Two electrons move past each other, and you want the sign of their magnetic interaction. Most of us carry a rule from parallel wires: take the scalar product of the velocities. Currents that run together lower the energy, opposed currents raise it, and at right angles nothing happens. Let's test the rule on the Breit interaction, in its instantaneous form, with ordinary velocities in place of the Dirac matrices and both velocities in one plane with the line joining the electrons.

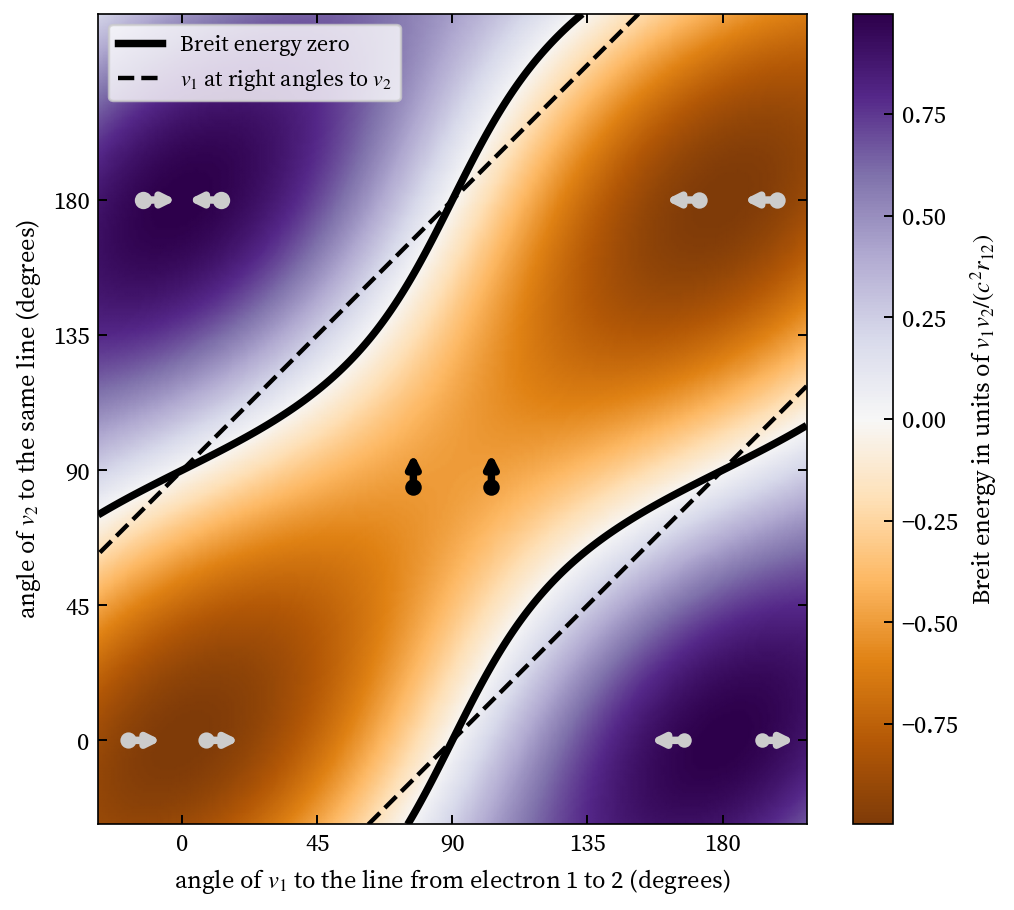

If the rule held, the solid line, where the energy is zero, would lie on the dashed one, where the velocities are perpendicular. They meet only where one electron moves along the joining line and the other across it.

Start with the pairs of arrows. At the lower left, both electrons run along the joining line, and the energy is $-1$ in the units of the colour bar. Now look at the black pair in the middle: the velocities are again parallel, with the same speeds and the same distance, but the motion is side by side. Read that colour on the bar, and keep the number. It is the weight of the transverse components; the longitudinal ones have weight $-1$.

Now come with me to the upper dashed line, at 45° across and 135° up. The electrons approach each other while both drift the same way sideways. The longitudinal components are opposed and contribute

$$-\cos 45^\circ\cos 135^\circ=+0.5.$$

The transverse components are parallel and contribute $\sin 45^\circ\sin 135^\circ=0.5$ times the number you kept. Add the two. The scalar product has cancelled exactly, but the energy hasn't, and the pale purple here confirms your sum.

Follow the same dashed line up to 135° across and 225° up. The velocities are still perpendicular, yet the colour is now orange. Here the longitudinal components agree and the transverse ones are opposed, so both contributions have changed sign. All we did was turn the two velocities together by 90° relative to the joining line.

The wire rule is the Gaunt term alone. It knows only the angle between the velocities, so it would make the black pair as dark as the grey pair at the lower left. The retardation term of the Breit operator weakens the transverse part and leaves the longitudinal part untouched.

So replace the rule: before you multiply the velocities, split each one along and across the joining line. Everywhere between a solid curve and the dashed line that it winds around, the scalar product gives you the wrong sign.